# Which layer melts for the least light?

A laser pulse heats the surface of a solid layer. How much light energy must land on each square centimetre before the surface reaches its melting point, 600 degrees above the start? The answer depends on the layer and on how long the pulse lasts.

Here are three imagined materials, calculated for a pulse of steady power on a bare layer too thick for heat to reach its back. They differ in only two ways: how deep the light penetrates (*d*) and how well heat travels (*k*).

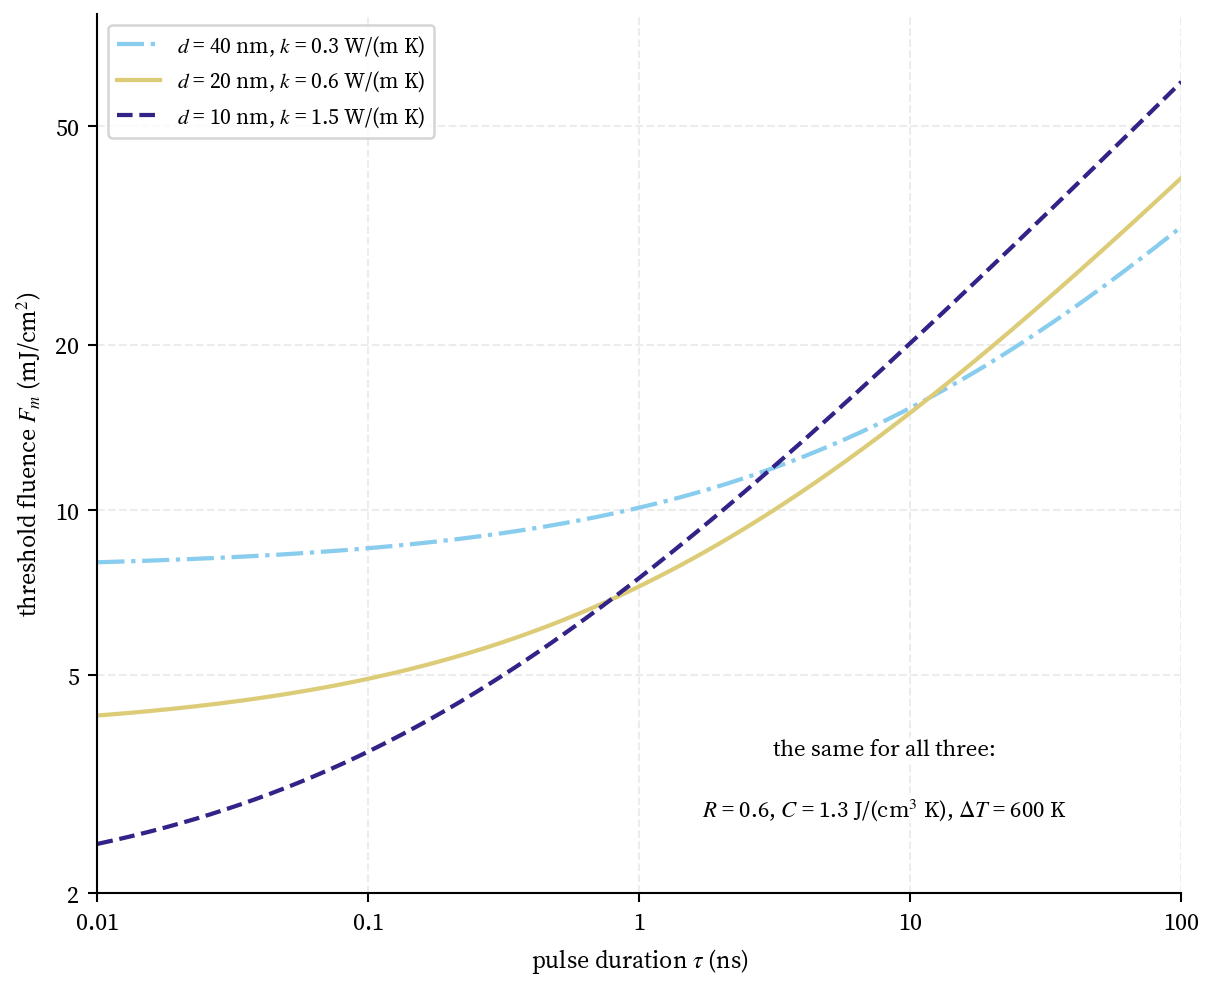

Follow the lowest line from left to right. It changes colour twice, so each material has its own range of pulse durations in which it needs the least light.

At the left edge, shallow absorption wins. Heat has little time to move, so the light mainly has to warm the depth it reaches. The dark blue material concentrates the energy in the thinnest skin.

That skin also loses its heat quickly. The time heat needs to spread over the absorption depth is roughly $Cd^2/k$, where $C$ is the heat needed to warm a unit volume by one degree. This gives about 0.09 ns for dark blue and 7 ns for light blue. Penetrating four times as deep and conducting five times less well makes the second time $4^2\times5=80$ times longer.

The left edge already shows the leak. If no heat moved at all, light blue would need four times as much energy as dark blue, in line with its depth. Read the two values there and divide: the ratio is only a little above three. Even in a hundredth of a nanosecond, dark blue has lost some of its advantage.

At the right edge the order is completely reversed. Heat now travels much deeper than the light did, and the poorest conductor wins because it keeps more warmth near the surface.

Yellow is never the best in either property, yet between the two colour changes it beats both specialists. Its winning range covers more than a factor of ten in pulse duration.

Reaching the melting point is only the start: the melting itself takes further energy.